# Reading Debye temperatures from a resistivity ratio

On logarithmic axes, resistivity curves of different metals look much alike. Dividing by one of them removes the common rise and leaves the differences. Here each curve is a Bloch–Grüneisen formula with a given Debye temperature $\Theta$, scaled to match the metal's resistivity at 295 K. Start with the right-hand ends of the curves in panel (b), then follow them to the left.

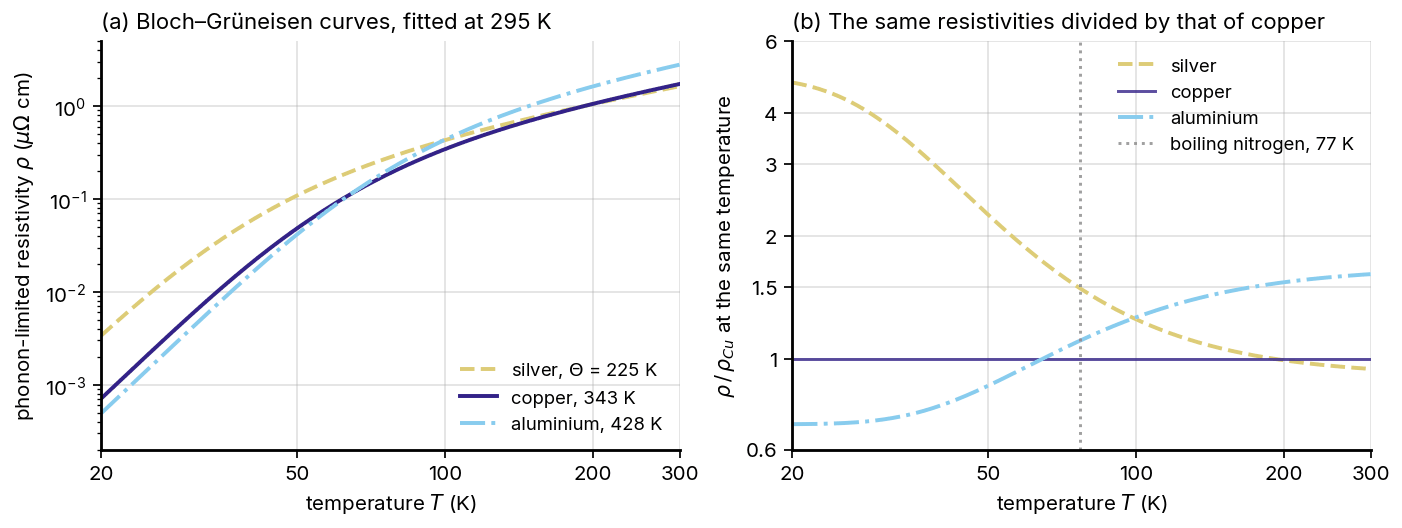

**1. Read slope as a difference of exponents.** In (a), the local slope is the power of $T$. In (b), it is that power minus copper's. Silver falls towards the right because its resistivity grows more slowly than copper's. Aluminium is nearly flat at the far left: there both metals follow $T^5$, although their resistivities differ.

**2. Compare the two ends.** With a strength $A$ for each metal, the limits are

$$\rho\propto A\,(T/\Theta)^5\ \text{(cold)},\qquad \rho\propto A\,T/\Theta\ \text{(hot)}.$$

Divide a metal's cold ratio to copper by its hot one, and $A$ cancels:

$$\frac{(\rho/\rho_{\rm Cu})_{\rm cold}}{(\rho/\rho_{\rm Cu})_{\rm hot}}=\left(\frac{\Theta_{\rm Cu}}{\Theta}\right)^4 .$$

For silver, the ends read about 4.8 and 0.95, a factor of 5.1. The fourth root is 1.50, so $\Theta\approx343/1.50\approx230$ K. The legend in (a) says 225 K. The small miss has a visible cause: silver's curve is not yet level at either edge, so the full swing is larger. Try aluminium; you should get about 420 K.

**3. Don't read a crossing as a Debye temperature.** A crossing depends on $A$ as well as $\Theta$. It tells you where a ranking changes. Silver beats copper at 300 K, but at the dotted nitrogen line it has about 1.5 times copper's resistivity.

**4. Ask what the cold end leaves out.** These curves contain only scattering by phonons. In a real sample, impurities and defects add a residual resistivity that can swamp the tiny values at the left of (a). The $T^5$ ratios in (b) would then be hidden, so the fourth-root reading needs that residual part subtracted first.